Dear Marta,

In a short n-i-n diode the electrons enter as waves and are occasionally redistributed by phonons. A rate equation for the occupations $\rho_a$ of the scattering states describes both processes:

$$\frac{d\rho_a}{dt}=\sum_b\left[W_{ab}\rho_b(1-\rho_a)-W_{ba}\rho_a(1-\rho_b)\right]+j_a(f_a-\rho_a).\tag{1}$$

Here $W_{ab}$ is the phonon rate from $b$ to $a$, $f_a$ is the Fermi function of the contact that feeds $a$, and $j_a$ is an injection rate. Below I derive (1), its current and its two limits, and then apply it to a silicon model diode.

## 1. Premises

1. Electrons move independently in a static potential between two reflectionless leads. Transverse momentum, valley and spin are conserved by this potential. A state $a$ enters from one contact, is transmitted with probability $T_a$ and reflected with $R_a=1-T_a$.
2. The electron–phonon coupling $V$ is weak and acts inside the device. The phonons stay in equilibrium at temperature $T$ and lose memory of a collision before the next one.
3. Each contact $c$ supplies incoming waves with random phases and population $f_c(E)=1/(e^{(E-\mu_c)/k_BT}+1)$.
4. Pair averages factorise: $\langle\nu_b(1-\nu_a)\rangle=\rho_b(1-\rho_a)$ for $a\neq b$, where $\nu_a=0,1$ is the occupation number and $\rho_a=\langle\nu_a\rangle$.
5. Coherences between different scattering states are dropped. Section 4 links this to the device length.

Energies are electron energies, $e>0$, and $I>0$ means electrons flowing from left to right, counted with charge magnitude $e$.

## 2. Counting states and injecting electrons

Normalise a scattering state first by energy, $\langle\psi_E|\psi_{E'}\rangle=\delta(E-E')$. Let its incoming wave be $Ce^{ikx}$ with velocity $v$. The incoming half-line contributes $\pi|C|^2\delta(k-k')$; the reflected and transmitted parts together contribute the same amount, because $R+T=1$. With $\delta(k-k')=\hbar v\,\delta(E-E')$ this gives $|C|^2=1/(hv)$, so the incoming flux is $|C|^2v=1/h$.

Now rescale the state so that it holds one electron inside the device, $\int_{\rm dev}|\varphi_a|^2d^3r=1$. If $n_a=\int_{\rm dev}|\psi_E|^2d^3r$, then $\varphi_a=\psi_E/\sqrt{n_a}$ and its incoming flux is

$$j_a=\frac{1}{hn_a}.$$

An energy interval $dE$ therefore contains $n_a\,dE=dE/(hj_a)$ device states, and every sum means

$$\sum_a\;\to\;\sum_{\text{contact, channel}}\int\frac{dE}{h\,j_a}.\tag{2}$$

The device holds $\rho_a$ electrons in state $a$. The contact sends in $j_af_a$ per unit time. The outgoing waves carry away $j_a(R_a+T_a)\rho_a=j_a\rho_a$. The difference is the last term of (1), and $1/j_a$ is the dwell time.

## 3. Phonon rates

Take a configuration with $b$ filled and $a$ empty. Let $M$ be the matrix element that moves the electron to $a$ and emits or absorbs one phonon, and let $\Delta$ be the total energy change. First-order perturbation theory gives the probability after time $t$:

$$p(t)=\frac{|M|^2}{\hbar^2}\,\frac{\sin^2(\Delta t/2\hbar)}{(\Delta/2\hbar)^2}.$$

The exchange sign of the fermions drops out of $|M|^2$. With $y=\Delta t/2\hbar$, the area under the last fraction as a function of $\Delta$ is $2\hbar t\int_{-\infty}^{\infty}y^{-2}\sin^2y\,dy=2\pi\hbar t$. For times long enough that this peak is narrower than the structure of the phonon and electron spectra, yet short enough that $p\ll1$, the fraction acts as $2\pi\hbar t\,\delta(\Delta)$. Dividing by $t$ and adding the orthogonal final phonon states,

$$W_{ab}=\frac{2\pi}{\hbar}\sum_{q,\pm}|M^{q\pm}_{ab}|^2\,\delta(E_a-E_b\pm\hbar\omega_q).\tag{3}$$

The upper sign is emission, with $|M|^2\propto N_q+1$; the lower is absorption, with $|M|^2\propto N_q$. Here $N_q=1/(e^{\hbar\omega_q/k_BT}-1)$.

The rate from $b$ to $a$ in a given configuration is $W_{ab}\nu_b(1-\nu_a)$. Averaging the gain and loss of $\nu_a$ and using premise 4 gives the sum in (1).

Emission from $b$ to $a$ has absorption from $a$ to $b$ as its reverse. Since $(N_q+1)/N_q=e^{\hbar\omega_q/k_BT}$,

$$W_{ab}=W_{ba}\,e^{(E_b-E_a)/k_BT}.\tag{4}$$

## 4. Why the device must be short

Let $\rho_{ab}$ be a coherence between two states. Contacts with random phases do not feed it, but collisions can, through a source $S_{ab}$ of second order in $V$. If the population of $a$ leaks out at rate $j_a$, its amplitude decays at $j_a/2$, so

$$\dot\rho_{ab}=-\left[\frac{i(E_a-E_b)}{\hbar}+\frac{j_a+j_b}{2}\right]\rho_{ab}+S_{ab}.$$

In the steady state $|\rho_{ab}|\le 2|S_{ab}|/(j_a+j_b)$. Let $\Gamma$ bound the collision source, and let both states cross a length $L$ at speed $v$, so that $j_a=j_b=v/L$. Then

$$|\rho_{ab}|\le\frac{\Gamma L}{v}=\frac{L}{\ell_\varphi},\qquad \ell_\varphi=\frac{v}{\Gamma}.$$

Energy differences reduce the coherence further, but two states of equal energy injected from opposite contacts have none. For them, the short dwell time does the work. When the coherences act back on the populations, they do so through another collision, which contributes at order $\Gamma L/\ell_\varphi$ against the terms of order $\Gamma$ kept in (1). The diagonal equation is thus consistent for $L\ll\ell_\varphi$. From here on, premise 5 is the closure used, also for the current.

## 5. Current at the terminals

Count electrons where they enter and leave. With sums over left-injected ($\mathcal L$) and right-injected ($\mathcal R$) states, the flow in from the left and the flow out to the right are

$$\frac{I_L}{e}=\sum_{\mathcal L}j_a(f_a-R_a\rho_a)-\sum_{\mathcal R}j_aT_a\rho_a,$$

$$\frac{I_R}{e}=\sum_{\mathcal L}j_aT_a\rho_a+\sum_{\mathcal R}j_a(R_a\rho_a-f_a).$$

Because $R_a+T_a=1$, their difference is $e\sum_aj_a(f_a-\rho_a)$. Summing (1) over $a$ cancels the collision terms in pairs, so this difference vanishes in the steady state and $I_L=I_R=I$. Half the sum of the two expressions is

$$I=\frac e2\sum_a s_a\,j_a\left[f_a+(T_a-R_a)\rho_a\right],\tag{5}$$

with $s_a=+1$ for $\mathcal L$ and $-1$ for $\mathcal R$.

## 6. Limit without phonons

For $W=0$ the steady state of (1) is $\rho_a=f_a$. The bracket in (5) becomes $2T_af_a$. Flux conservation makes the transmission at given energy and channel equal in both directions, and the $j_a$ cancels against the counting rule (2):

$$I=\frac eh\sum_{\text{channels}}\int T(E)\,[f_L(E)-f_R(E)]\,dE.\tag{6}$$

This is the Landauer current; the channel sum includes spin.

For a planar device of area $A$ with isotropic mass $m$ and $g_v$ valleys, write $E=E_x+E_\perp$, where $T$ depends on $E_x$. Each valley and spin has $Am\,dE_\perp/(2\pi\hbar^2)$ transverse states. Since $\int_0^\infty f_c\,dE_\perp=k_BT\ln[1+e^{(\mu_c-E_x)/k_BT}]$,

$$\frac IA=\frac{g_v\,e\,m\,k_BT}{2\pi^2\hbar^3}\int T(E_x)\ln\frac{1+e^{(\mu_L-E_x)/k_BT}}{1+e^{(\mu_R-E_x)/k_BT}}\,dE_x,$$

the Tsu–Esaki formula.

## 7. Limit of zero bias

Let both contacts have the same $f$. As $f/(1-f)=e^{(\mu-E)/k_BT}$, relation (4) yields

$$W_{ab}f_b(1-f_a)=W_{ba}f_a(1-f_b)\equiv S^0_{ab}.$$

Each collision bracket in (1) vanishes at $\rho=f$, and so does the contact term. Fermi–Dirac is therefore a steady state.

It is also the only one. A steady state has $0<\rho_a<1$, because at $\rho_a=0$ the contact term pushes upward and at $\rho_a=1$ downward. So define $\theta_a$ by $\rho_a/(1-\rho_a)=e^{\theta_a}f_a/(1-f_a)$. The net rate from $b$ to $a$ then reads

$$A_{ab}\,(e^{\theta_b}-e^{\theta_a}),\qquad A_{ab}=S^0_{ab}\frac{(1-\rho_a)(1-\rho_b)}{(1-f_a)(1-f_b)}=A_{ba}\ge0.$$

Multiply the steady equation by $\theta_a$, sum, and symmetrise:

$$\sum_aj_a(f_a-\rho_a)\theta_a+\frac12\sum_{ab}A_{ab}(\theta_a-\theta_b)(e^{\theta_b}-e^{\theta_a})=0.$$

No term is positive, since $\theta_a$ has the sign of $\rho_a-f_a$. Each must vanish, so $\rho_a=f_a$ for every state with $j_a>0$.

## 8. Small bias across a flat intrinsic layer

Let the intrinsic layer have length $L$ and a flat band edge, taken as $E=0$. Electrons with $E_x>0$ enter without reflection; those below do not enter. Then $T_a=1$, $|\varphi_a|^2=1/(AL)$ and $j_a=v_x/L$.

**Linearisation.** Put $\mu_{L,R}=\mu\pm eU/2$ with $eU\ll k_BT$. The contact populations become $f+s_a\phi$, with $\phi=(-\partial f/\partial E)\,eU/2$. The bias also deforms the potential, but for any potential the equilibrium populations solve (1) and carry no current. To first order it therefore suffices to vary the contacts. With $\rho_a=f_a+y_a$,

$$0=j_a(s_a\phi_a-y_a)-\Gamma_ay_a+\sum_b\left[W_{ab}(1-f_a)+W_{ba}f_a\right]y_b,$$

$$\Gamma_a=\sum_b\left[W_{ba}(1-f_b)+W_{ab}f_b\right].$$

In this layer the phonon rates given below depend on energy and valley, not on direction. Each left-injected state has a right-injected mirror partner with the same energy and $j$. If $y$ is odd under this exchange, the last sum cancels and

$$y_a=\frac{s_a\phi_a}{1+x_a},\qquad x_a=\frac{\Gamma_a}{j_a}.$$

The argument of section 7, linearised in $\theta$, shows that no other solution exists.

**Acoustic phonons.** Use the coupling $\Xi\,\nabla\!\cdot\!\mathbf u$, equipartition $N_q\approx N_q+1\approx k_BT/\hbar\omega_q$, and neglect the phonon energy in $\delta$. The displacement amplitude squared is $\hbar/(2\rho_m\Omega\omega_q)$ in a crystal of volume $\Omega$ and density $\rho_m$. With $\omega_q=c_lq$ and $C=\rho_mc_l^2$, emission plus absorption give $\Xi^2k_BT/(C\Omega)$ for each $q$. Completeness of the phonon plane waves turns the sum over $q$ into $\Omega\int|\varphi_a|^2|\varphi_b|^2d^3r=\Omega/(AL)$. Hence

$$W^{\rm ac}_{ab}=\frac{2\pi}{\hbar}\frac{\Xi^2k_BT}{C}\,\frac{\delta(E_a-E_b)}{AL}.$$

**Intervalley phonons.** For one energy $\hbar\omega_0$ and coupling $D$ times displacement, the same steps give

$$W^{\rm iv}_{ab}=\frac{\pi D^2}{\rho_m\omega_0}\,\frac{(N_0+1)\,\delta(E_a-E_b+\hbar\omega_0)+N_0\,\delta(E_a-E_b-\hbar\omega_0)}{AL}$$

between different valleys.

**Final states.** Rule (2), applied to both contacts, gives the density per volume, spin and valley

$$g(E)=2\,\frac{m}{2\pi\hbar^2}\int_0^E\frac{dE_x}{h\sqrt{2E_x/m}}=\frac{m\sqrt{2mE}}{2\pi^2\hbar^3},$$

with $g=0$ for $E<0$. In $\Gamma_a$ the elastic Pauli factors add to 1. For an upward step they give $N_0(1-f_+)+(N_0+1)f_+=N_0+f_+$, and for a downward step $N_0+1-f_-$, where $f_\pm=f(E\pm\hbar\omega_0)$. Thus

$$\Gamma(E)=\frac{2\pi\Xi^2k_BT}{\hbar C}g(E)+\frac{(g_v-1)\pi D^2}{\rho_m\omega_0}\left[(N_0+f_+)\,g(E+\hbar\omega_0)+(N_0+1-f_-)\,g(E-\hbar\omega_0)\right].$$

With $v=\sqrt{2E/m}$, the acoustic part alone has the energy-independent mean free path $\lambda_{\rm ac}=\pi\hbar^4C/(m^2\Xi^2k_BT)$.

**Conductance.** Inserting $y_a$ in (5) with $R_a=0$ multiplies each ballistic contribution by $\frac12[1+1/(1+x_a)]$. At fixed $E$ set $E_x=Ec^2$ with $0<c<1$. Then $x=X/c$ with $X(E)=\Gamma L/v=L/\ell_\varphi$, and the average over directions is

$$K(X)=\int_0^12c\,\frac{c+X/2}{c+X}\,dc=1-X+X^2\ln\left(1+\frac1X\right).$$

The conductance per area follows:

$$\frac GA=\frac{2g_ve^2}{h}\,\frac{m}{2\pi\hbar^2}\int_0^\infty E\left(-\frac{\partial f}{\partial E}\right)K(X(E))\,dE.\tag{7}$$

For $X=0$ the integral is $k_BT\ln(1+e^{\mu/k_BT})$, in agreement with Tsu–Esaki.

## 9. The silicon diode in numbers

Take $L=$ 20 nm, $T=$ 300 K and $U=$ 1 mV. For $C$ I use the compiled silicon value $C_{11}=$ 165.64 GPa (Oses 2018), applied to all directions. The other parameters are assumed, so the results belong to the model:

| Assumed parameter | Value |
|---|---|
| mass $m/m_e$ | 0.3 |
| equivalent valleys $g_v$ | 6 |
| band edge above $\mu$ | 50 meV |
| acoustic potential $\Xi$ | 9 eV |
| intervalley coupling $D$ | 5 × 10⁸ eV/cm |
| density $\rho_m$ | 2300 kg/m³ |
| phonon energy $\hbar\omega_0$ | 60 meV |

The acoustic mean free path is $\lambda_{\rm ac}=$ 100 nm. With intervalley phonons included, an electron at $E=k_BT$ has $\ell_\varphi=$ 75.7 nm, longer than the layer, and $X=$ 0.264. States with $c<X$ travel so obliquely that they dwell longer than $1/\Gamma$. They carry a fraction $X^2=$ 0.070 of the ballistic flux at this energy, and for them the short-device condition fails.

Without phonons, (7) gives $G/A=$ 1.02 × 10⁸ S/cm². With both phonon types it gives 8.42 × 10⁷ S/cm², a fraction 0.828 of the ballistic value. At the stated bias the current density is 8.42 × 10⁴ A/cm².

Equation (7), evaluated for different layer lengths and divided by its ballistic value, gives the curves below, with $T=$ 300 K and the tabulated parameters held fixed except that $D=0$ for the acoustic curve. The conductance fraction falls as the layer grows, and intervalley phonons lower it further at every length shown. The short-device condition $L\ll\ell_\varphi$ supports the left part of the plot best; towards the right, $L$ approaches the 75.7 nm found for $\ell_\varphi$ at $E=k_BT$, and the curves only extrapolate the model.

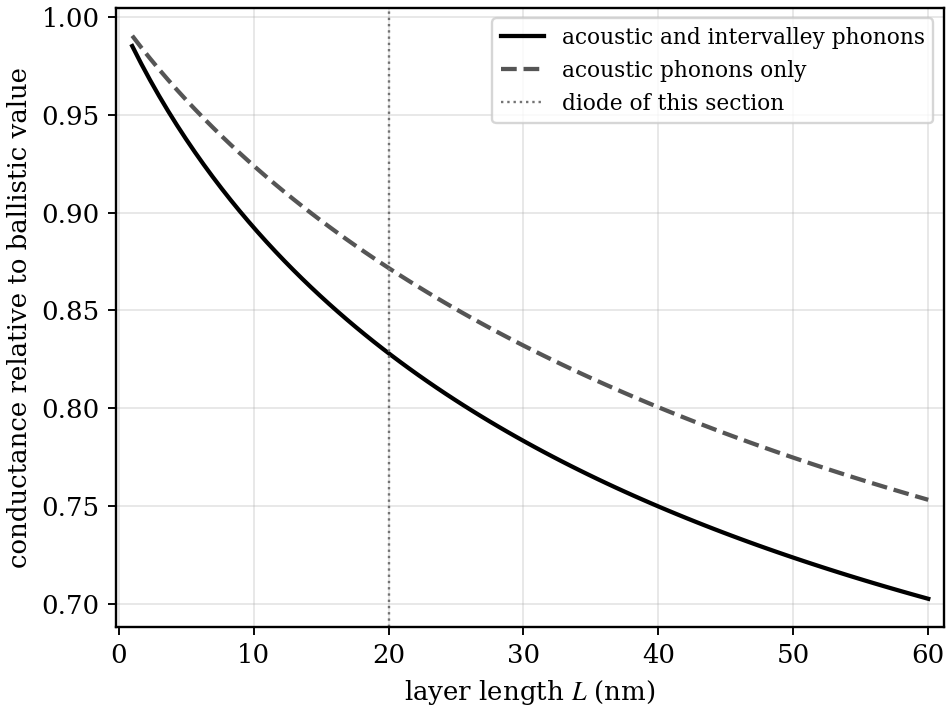

Yours,
Jonas